# How does the one-body density matrix of a filled Fermi sea depend on distance?

## Question

I have non-interacting spin-$\tfrac12$ fermions in their ground state, with every plane wave filled up to the Fermi wave number $k_F$. Each of these orbitals has the same modulus everywhere in the box. Does the correlation $\langle\psi^\dagger(\mathbf r_2)\psi(\mathbf r_1)\rangle$ between two points then survive at large separation, or does it decay? How do I calculate it in one, two and three dimensions, starting from the creation and annihilation operators? And what lengths come out for the conduction electrons of sodium, with $k_F$ = 0.92 Å⁻¹?

## Answer

It oscillates and decays: in $d$ dimensions its amplitude falls as $r^{-(d+1)/2}$, where $r$ is the separation. The ten problems below derive this from the operators and end with the numbers for sodium.

**Premises and conventions.** The fermions do not interact and feel no external potential. They occupy a box of side $L$ and volume $V=L^d$ with periodic boundary conditions, so each component of a wave vector $\mathbf k$ is an integer multiple of $2\pi/L$. The one-particle energy $\hbar^2k^2/2m$ is the same for both spin states $\sigma$, and the temperature is zero.

Write $a=(\mathbf k,\sigma)$ for a mode. The mode operators obey $\{c_a,c_b^\dagger\}=\delta_{ab}$ and $\{c_a,c_b\}=0$, and the field operator is

$$\psi_\sigma(\mathbf r)=\frac{1}{\sqrt V}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}\,c_{\mathbf k\sigma}.$$

The ground state $|\Phi\rangle$ has occupation $\theta_{\mathbf k}=1$ for $|\mathbf k|\le k_F$ and $\theta_{\mathbf k}=0$ otherwise, for both spins. The filled region is called the Fermi ball in every dimension. Angle brackets denote expectation values in $|\Phi\rangle$. The one-body density matrix is defined as

$$\rho_{\sigma\sigma'}(\mathbf r_1,\mathbf r_2)=\langle\psi^\dagger_{\sigma'}(\mathbf r_2)\,\psi_\sigma(\mathbf r_1)\rangle .$$

There are $N_\sigma$ particles of each spin. The density **per spin** is $n_\sigma=N_\sigma/V$, and the total density is $n=2n_\sigma$. Throughout, $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=|\mathbf r|$ and $x=k_Fr$. The thermodynamic limit means $L\to\infty$ at fixed $k_F$ and fixed $r$.

### Problem 1. From operators to an integral

*Reduce the density matrix to a sum over the filled modes, take the thermodynamic limit, and find its value at zero separation.*

**Solution.** Inserting the field operators gives a double sum over modes that contains $\langle c_b^\dagger c_a\rangle$. For $a=b$ this operator counts the particles in mode $a$, and $|\Phi\rangle$ is its eigenstate with eigenvalue $\theta_a$. For $a\ne b$ it either annihilates $|\Phi\rangle$ or moves a particle from $a$ to $b$, which produces a state orthogonal to $|\Phi\rangle$. Hence

$$\langle c_b^\dagger c_a\rangle=\delta_{ab}\,\theta_a .$$

The double sum collapses to a single one, diagonal in spin:

$$\rho_{\sigma\sigma'}(\mathbf r_1,\mathbf r_2)=\delta_{\sigma\sigma'}\,\rho(\mathbf r),\qquad \rho(\mathbf r)=\frac1V\sum_{\mathbf k}\theta_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}. \tag{1}$$

The filled set contains $-\mathbf k$ together with $\mathbf k$, so $\rho$ is real and even. Each wave vector takes up a cell of volume $(2\pi)^d/V$, which makes (1) a Riemann sum with the limit

$$\rho(r)=\int_{|\mathbf k|\le k_F}\frac{d^dk}{(2\pi)^d}\,e^{i\mathbf k\cdot\mathbf r}. \tag{2}$$

The density matrix is thus the Fourier transform of the Fermi ball. Rotating $\mathbf r$ leaves the integral unchanged, so it is a function of the distance $r$.

At $r=0$ the sum (1) counts the filled modes, and $\rho(0)=n_\sigma$. The unit ball in $d$ dimensions has the volume $\Omega_d=\pi^{d/2}/\Gamma(d/2+1)$, that is, $2$, $\pi$ and $4\pi/3$ for $d=1,2,3$. Therefore

$$n_\sigma=\frac{\Omega_dk_F^d}{(2\pi)^d}=\frac{k_F}{\pi},\quad\frac{k_F^2}{4\pi},\quad\frac{k_F^3}{6\pi^2}\qquad(d=1,2,3). \tag{3}$$

Choose the $z$ axis along $\mathbf r$ and substitute $\mathbf k=k_F\mathbf q$ in (2):

$$\rho(r)=n_\sigma f_d(x),\qquad f_d(x)=\frac1{\Omega_d}\int_{|\mathbf q|\le1}d^dq\;e^{ixq_z}. \tag{4}$$

The function $f_d$ is an average of phase factors, so $f_d(0)=1$ and $|f_d|\le1$. The mass does not appear in it, and the separation enters through $k_Fr$.

### Problem 2. A sum rule

*Show that $\rho$ is the kernel of a projector. Use this to decide whether $\rho(r)$ can tend to a non-zero constant.*

**Solution.** Plane waves in the box are orthogonal: the integral of $e^{-i(\mathbf k-\mathbf k')\cdot\mathbf s}$ over $\mathbf s$ is $V\delta_{\mathbf k\mathbf k'}$. With (1) and $\theta_{\mathbf k}^2=\theta_{\mathbf k}$ this gives

$$\int_V d^ds\;\rho(\mathbf r_1-\mathbf s)\,\rho(\mathbf s-\mathbf r_2)=\frac1V\sum_{\mathbf k}\theta_{\mathbf k}^2\,e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}=\rho(\mathbf r_1-\mathbf r_2).$$

As an integral operator, $\rho$ therefore equals its own square. Its eigenfunctions are the plane waves, with eigenvalue 1 inside the Fermi ball and 0 outside.

Set $\mathbf r_1=\mathbf r_2$ and use that $\rho$ is even:

$$\int d^dr\;\rho(\mathbf r)^2=n_\sigma . \tag{5}$$

Plancherel's theorem applied to (2) gives the same equation in the thermodynamic limit, where the integral runs over all space. A function that tends to a non-zero constant would make this integral diverge, so $\rho$ has no such limit.

The constant modulus of the orbitals is consistent with this. In (4) all the phase factors are equal at $r=0$, whereas at separation $r$ their phases spread over the interval from $-k_Fr$ to $k_Fr$, and their contributions partly cancel.

### Problem 3. One dimension

*Evaluate the sum (1) on a ring with $N_\sigma=2M+1$ particles per spin. Then take the thermodynamic limit and compare with (2).*

**Solution.** The filled wave numbers are $2\pi l/L$ with $l=-M,\dots,M$. Place $k_F=\pi N_\sigma/L$ midway between the last filled and the first empty wave number, so that $n_\sigma=k_F/\pi$ holds on the finite ring too. With $y=2\pi r/L$ the sum is a geometric series:

$$\sum_{l=-M}^{M}e^{ily}=\frac{e^{i(M+1/2)y}-e^{-i(M+1/2)y}}{e^{iy/2}-e^{-iy/2}}=\frac{\sin(N_\sigma y/2)}{\sin(y/2)}.$$

Since $N_\sigma y/2=k_Fr$, the density matrix of the ring is

$$\rho_L(r)=\frac{\sin k_Fr}{L\sin(\pi r/L)}.$$

For $L\to\infty$ the denominator tends to $\pi r$. The integral (2) gives the same limit directly:

$$\boxed{\rho(r)=\int_{-k_F}^{k_F}\frac{dk}{2\pi}\,e^{ikr}=\frac{\sin k_Fr}{\pi r}},\qquad f_1(x)=\frac{\sin x}{x}. \tag{6}$$

The ring result is (6) multiplied by

$$\frac{\pi r/L}{\sin(\pi r/L)}=1+\frac16\left(\frac{\pi r}{L}\right)^2+\dots,$$

so the relative finite-size correction is of second order in $r/L$. The zeros of (6) lie at $r=l\pi/k_F=l/n_\sigma$ with $l=1,2,\dots$, the whole multiples of the mean spacing between particles of one spin.

### Problem 4. Two dimensions

*Evaluate (2) for the Fermi disc and locate the first zero.*

**Solution.** Use polar coordinates, with the angle $\varphi$ measured from $\mathbf r$. The angular integral is Bessel's integral for $J_0$:

$$\int_0^{2\pi}d\varphi\;e^{ikr\cos\varphi}=2\pi J_0(kr).$$

This leaves

$$\rho(r)=\frac1{2\pi}\int_0^{k_F}dk\;k\,J_0(kr)=\frac1{2\pi r^2}\int_0^x du\;u\,J_0(u).$$

The Bessel functions of the first kind satisfy $\frac{d}{du}[uJ_1(u)]=uJ_0(u)$, so the last integral is $xJ_1(x)$. Hence

$$\boxed{\rho(r)=\frac{k_F\,J_1(k_Fr)}{2\pi r}},\qquad f_2(x)=\frac{2J_1(x)}{x}. \tag{7}$$

For $x\to0$ one has $J_1(x)/x\to\tfrac12$, and $\rho$ tends to $k_F^2/4\pi$, in agreement with (3). The first zero of the density matrix is the first positive zero of $J_1$, at $k_Fr=z_1$ = 3.832.

### Problem 5. Three dimensions

*Evaluate (2) for the Fermi sphere. Find the first two zeros and the first minimum.*

**Solution.** Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf r$. The azimuthal integral gives $2\pi$, and

$$\int_{-1}^1d\mu\;e^{ikr\mu}=\frac{2\sin kr}{kr}.$$

One integration by parts then does the radial integral:

$$\rho(r)=\frac1{2\pi^2r}\int_0^{k_F}dk\;k\sin kr=\frac{\sin x-x\cos x}{2\pi^2r^3}.$$

Introduce the spherical Bessel function $j_1(x)=(\sin x-x\cos x)/x^2$ and take out the factor $n_\sigma=k_F^3/6\pi^2$:

$$\boxed{\rho(r)=n_\sigma\,\frac{3j_1(k_Fr)}{k_Fr}},\qquad f_3(x)=\frac{3(\sin x-x\cos x)}{x^3}. \tag{8}$$

The zeros are the positive roots of $w(x)=\sin x-x\cos x$. Its derivative is $w'=x\sin x$, so $w$ is monotonic between successive multiples of $\pi$. It rises from $w(0)=0$ to $w(\pi)=\pi$, and there is no root in that first interval. The values $w(l\pi)=(-1)^{l+1}l\pi$ alternate in sign, so each later interval holds one root.

The root condition is $\tan x=x$. In the interval that starts at $l\pi$ it reads

$$x_l=l\pi+\arctan x_l,\qquad l=1,2,\dots \tag{9}$$

The right-hand side has slope $1/(1+x^2)$, which is below $1/(1+\pi^2)$ on these intervals, so iterating (9) converges. The first two roots are

$x_1$ = 4.493 and $x_2$ = 7.725.

The density matrix is positive for $x<x_1$ and negative between $x_1$ and $x_2$. Differentiating (8) gives

$$f_3'(x)=-\frac{3j_2(x)}{x},\qquad j_2(x)=\left(\frac3{x^3}-\frac1x\right)\sin x-\frac{3\cos x}{x^2}.$$

Thus $f_3$ falls monotonically up to the first positive zero of $j_2$. This first minimum lies at $x$ = 5.763, where $f_3$ = −0.0862.

### Problem 6. Short and long distances in any dimension

*Expand $f_d$ for small $x$. Then combine (6), (7) and (8) into one formula and find its behaviour for $k_Fr\gg1$.*

**Solution.** Expand the exponential in (4). Odd powers of $q_z$ average to zero. The mean of $q^2$ over the unit ball is $d/(d+2)$, and the $d$ components share it equally, so the mean of $q_z^2$ is $1/(d+2)$. Therefore

$$f_d(x)=1-\frac{x^2}{2(d+2)}+O(x^4). \tag{10}$$

For the general formula, cut the Fermi ball into slices perpendicular to $\mathbf r$. The phase is constant on each slice. The slice at $k_z=k_Ft$ is a ball of dimension $d-1$ and radius $k_F\sqrt{1-t^2}$, so that, with $\Omega_0=1$,

$$\rho(r)=\frac{\Omega_{d-1}k_F^d}{(2\pi)^d}\int_{-1}^1dt\;(1-t^2)^{(d-1)/2}\cos xt. \tag{11}$$

Poisson's integral for the Bessel function, valid for $\nu>-\tfrac12$, is

$$\int_{-1}^1dt\;(1-t^2)^{\nu-1/2}\cos xt=\sqrt\pi\;\Gamma\!\left(\nu+\tfrac12\right)\left(\frac2x\right)^{\nu}J_\nu(x).$$

Set $\nu=d/2$. The gamma function cancels against the one in $\Omega_{d-1}=\pi^{(d-1)/2}/\Gamma\!\left(\frac{d+1}2\right)$, and (11) becomes

$$\rho(r)=\left(\frac{k_F}{2\pi r}\right)^{d/2}J_{d/2}(k_Fr). \tag{12}$$

For $d=2$ this is (7). The identities $J_{1/2}(x)=\sqrt{2/\pi x}\,\sin x$ and $J_{3/2}(x)=\sqrt{2x/\pi}\,j_1(x)$ turn it into (6) and (8).

At fixed order and large argument,

$$J_\nu(x)=\sqrt{\frac2{\pi x}}\left[\cos\!\left(x-\frac{\nu\pi}2-\frac\pi4\right)+O(1/x)\right].$$

Inserting this in (12) gives the long-distance law:

$$\boxed{\rho(r)=\frac1{\pi r}\left(\frac{k_F}{2\pi r}\right)^{(d-1)/2}\left[\cos\!\left(k_Fr-\frac{(d+1)\pi}4\right)+O\!\left(\frac1{k_Fr}\right)\right]} \tag{13}$$

The amplitude falls as $r^{-(d+1)/2}$. The oscillation has the period $2\pi/k_F$ of the plane waves at the two poles of the Fermi ball, $t=\pm1$ in (11). Written out, the leading terms are:

| $d$ | Leading term of $\rho(r)$ | Amplitude falls as |
|---|---|---|
| 1 | $\dfrac{\sin k_Fr}{\pi r}$ | $r^{-1}$ |
| 2 | $\sqrt{\dfrac{k_F}{2\pi^3}}\;\dfrac{\cos(k_Fr-3\pi/4)}{r^{3/2}}$ | $r^{-3/2}$ |
| 3 | $-\dfrac{k_F\cos k_Fr}{2\pi^2r^2}$ | $r^{-2}$ |

In each case the radial integrand $r^{d-1}\rho^2$ of the sum rule (5) has an amplitude proportional to $r^{-2}$, so that integral converges, as Problem 2 requires.

How quickly does the correlation die away in each dimension? The plot shows $f_d=\rho/n_\sigma$ from (6), (7) and (8) against $x=k_Fr$, so that each curve holds at every density. All three fall from 1 and then oscillate about zero, but with rising $d$ the first zero moves outward, from $\pi$ through 3.832 to 4.493, and the oscillations fade faster, as the amplitude $x^{-(d+1)/2}$ requires.

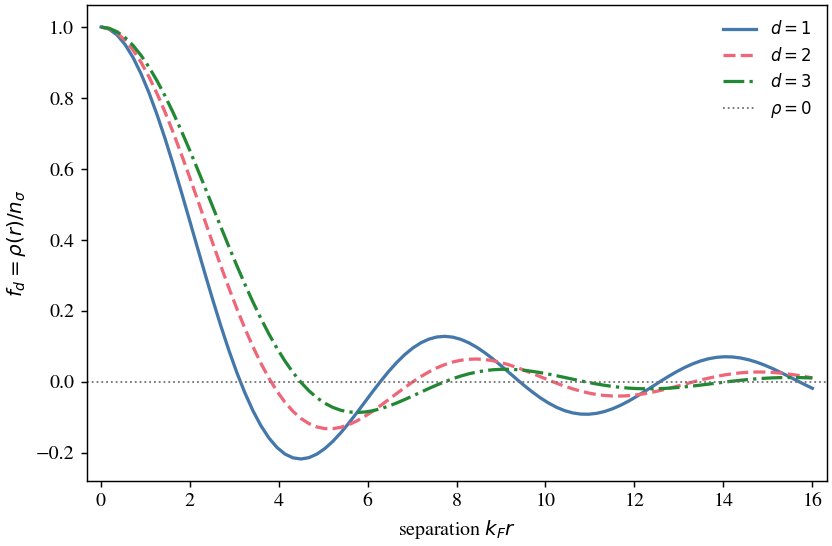

### Problem 7. The exchange hole

*Express the pair distribution*

$$g_{\sigma\sigma'}(r)=\frac{\langle\psi_\sigma^\dagger(\mathbf r_1)\psi_{\sigma'}^\dagger(\mathbf r_2)\psi_{\sigma'}(\mathbf r_2)\psi_\sigma(\mathbf r_1)\rangle}{n_\sigma^2}$$

*through $f_d$. Given a particle of spin $\sigma$, the density of other particles of spin $\sigma'$ at distance $r$ from it is $n_\sigma g_{\sigma\sigma'}(r)$. How many particles are missing from its surroundings?*

**Solution.** The mode expansion now contains four operators. Their expectation value vanishes unless the two creation operators refill the two modes that were emptied. They can do so in two orders, which differ by one anticommutation:

$$\langle c_a^\dagger c_b^\dagger c_{b'}c_{a'}\rangle=\theta_a\theta_b\,(\delta_{aa'}\delta_{bb'}-\delta_{ab'}\delta_{ba'}).$$

For $a=b$ both sides are zero. In the first term all plane-wave phases cancel, and the sums give $n_\sigma^2$. The second term requires $\sigma=\sigma'$ and carries the phase $e^{-i\mathbf k_a\cdot\mathbf r}e^{i\mathbf k_b\cdot\mathbf r}$, so by (1) its sums give $-\rho(r)^2$. Hence

$$g_{\sigma\sigma'}(r)=1-\delta_{\sigma\sigma'}\,f_d(k_Fr)^2. \tag{14}$$

Opposite spins are uncorrelated. For equal spins, (10) gives $g_{\sigma\sigma}=x^2/(d+2)+O(x^4)$, which vanishes at contact. The function $g_{\sigma\sigma}$ does not exceed 1, and it reaches 1 at each zero of the density matrix.

The missing density $n_\sigma f_d^2$ is called the exchange hole. By the sum rule (5), its integral is

$$n_\sigma\int d^dr\;f_d^2=\frac1{n_\sigma}\int d^dr\;\rho^2=1.$$

One particle of the same spin is missing, in each dimension and at each density.

### Problem 8. How far the hole extends

*For $d=2$ and $d=3$, find the fraction $Q_d(X)$ of the hole that lies within the distance $X/k_F$.*

**Solution.** In two dimensions, (3) and (7) give

$$Q_2(X)=\frac{k_F^2}{4\pi}\int_0^{X/k_F}2\pi r\,f_2^2\,dr=2\int_0^X\frac{J_1(x)^2}{x}\,dx.$$

From $J_0'=-J_1$ and $J_1'=J_0-J_1/x$ it follows that $(J_0^2+J_1^2)'=-2J_1^2/x$. With $J_0(0)=1$ and $J_1(0)=0$,

$$Q_2(X)=1-J_0(X)^2-J_1(X)^2. \tag{15}$$

In three dimensions, (3) and (8) give

$$Q_3(X)=\frac{k_F^3}{6\pi^2}\int_0^{X/k_F}4\pi r^2f_3^2\,dr=\frac6\pi\int_0^Xj_1(x)^2\,dx.$$

With $j_0=\sin x/x$, the relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ yield

$$\frac{d}{dx}\left[x\,(j_0^2+j_1^2)\right]=j_0^2-3j_1^2 .$$

An integration by parts gives $\int_0^Xj_0^2\,dx=\mathrm{Si}(2X)-\sin^2X/X$, where $\mathrm{Si}(u)=\int_0^u(\sin t/t)\,dt$ is the sine integral. Solving for the integral of $j_1^2$, we obtain

$$Q_3(X)=\frac2\pi\left[\mathrm{Si}(2X)-\frac{2\sin^2X}{X}-X\,j_1(X)^2\right]. \tag{16}$$

For large $X$, up to terms of order $X^{-2}$, one has $\mathrm{Si}(2X)=\pi/2-\cos(2X)/2X$ and $Xj_1^2=\cos^2X/X$. The oscillating terms of order $1/X$ cancel in (16), leaving

$$1-Q_3(X)=\frac{3}{\pi X}+O(X^{-2}).$$

Both (15) and (16) tend to 1, which confirms the count in Problem 7. The power-law tail of $\rho$ leaves a fraction of the hole outside a large sphere that falls as the inverse of its radius.

### Problem 9. A two-dimensional channel

*Model the channel of a transistor as a sheet of non-interacting electrons at zero temperature, in a single isotropic parabolic band with two spin states and no disorder. Take an assumed sheet density $n$ = 1.0 × 10¹³ cm⁻². Where does the density matrix first vanish, and how much of the hole lies within that distance?*

**Solution.** From (3), $n=2n_\sigma=k_F^2/2\pi$, so $k_F=\sqrt{2\pi n}$ = 0.793 nm⁻¹. By (7) the first zero lies at

$r=z_1/\sqrt{2\pi n}$ = 4.83 nm.

There $J_1$ vanishes, and (15) reduces to $Q_2=1-J_0(z_1)^2$ = 0.838. At large distances $\rho$ oscillates with the period $2\pi/k_F$ = 7.93 nm under an amplitude proportional to $r^{-3/2}$.

In this model, raising the sheet density by a factor of four halves both lengths. The fraction of the hole inside the first zero stays the same, because $z_1$ does not depend on the density.

### Problem 10. The conduction electrons of sodium

*Model the conduction electrons of sodium as a uniform three-dimensional Fermi sea with $k_F$ = 0.92 Å⁻¹, at zero temperature and with no lattice potential or interaction. Find (a) the density, (b) the lengths that characterise $\rho(r)$, (c) a distance beyond which $|\rho|$ stays below one hundredth of $\rho(0)$, and (d) the number of electrons around a given electron, out to the first zero.*

**Solution.** All the values below are those of this free-electron model.

**(a)** Equation (3) gives $\rho(0)=n_\sigma=k_F^3/6\pi^2$ = 0.0131 Å⁻³. The total density is $n=2n_\sigma$ = 2.63 × 10²² cm⁻³. The sphere that holds one electron on average, defined by $4\pi r_s^3/3=1/n$, has the radius

$r_s=(9\pi/4)^{1/3}/k_F$ = 2.09 Å.

**(b)** Solving $f_3(x)=\tfrac12$ gives $x$ = 2.498, so the density matrix has fallen to half its central value at 2.72 Å. By (9), its first zero lies at

$R_1=x_1/k_F$ = **4.88 Å**,

which is 2.34 times $r_s$. Beyond it $\rho$ is negative. It passes through its first minimum, −0.0862 times $n_\sigma$, at 6.26 Å, and returns to zero at $R_2=x_2/k_F$ = 8.40 Å. By (13), the tail oscillates with the period $2\pi/k_F$ = 6.83 Å under an amplitude proportional to $r^{-2}$.

Equations (8), (14) and (16) give the profile:

| $r$ (Å) | $k_Fr$ | $\rho/n_\sigma$ | $g_{\sigma\sigma}$ | $Q_3$ |
|---|---|---|---|---|
| 1 | 0.92 | 0.918 | 0.157 | 0.050 |
| 2 | 1.84 | 0.700 | 0.510 | 0.294 |
| 3 | 2.76 | 0.419 | 0.825 | 0.609 |
| 4 | 3.68 | 0.159 | 0.975 | 0.770 |
| 6 | 5.52 | -0.083 | 0.993 | 0.809 |
| 10 | 9.20 | 0.035 | 0.999 | 0.894 |

**(c)** The identity $(\sin x-x\cos x)^2+(\cos x+x\sin x)^2=1+x^2$ bounds the numerator in (8):

$$\frac{|\rho(r)|}{n_\sigma}\le\frac{3\sqrt{1+x^2}}{x^3}=3\sqrt{x^{-4}+x^{-6}} .$$

The bound decreases monotonically and equals $1/100$ at $x$ = 17.3. Therefore $|\rho|$ stays below one hundredth of $\rho(0)$ at all separations greater than 18.8 Å.

**(d)** A sphere of radius $R_1$ around an arbitrary point contains on average

$\tfrac{4\pi}{3}R_1^3\,n_\sigma=2x_1^3/9\pi$ = 6.42

electrons of each spin. Now centre the sphere on an electron. By (14), the mean number with the opposite spin is unchanged, while the mean number of other electrons with the same spin is lower by $Q_3(x_1)$. Since $j_1(x_1)=0$, equation (16) gives

$Q_3(x_1)=\frac2\pi\left[\mathrm{Si}(2x_1)-2\sin^2x_1/x_1\right]$ = 0.790.

Within 4.88 Å, the distance at which the density matrix first vanishes, a conduction electron in this model of sodium thus has on average 6.42 neighbours of the opposite spin and 5.63 of its own spin. The remaining 0.210 of its exchange hole lies farther out, in the oscillating tail of $\rho$.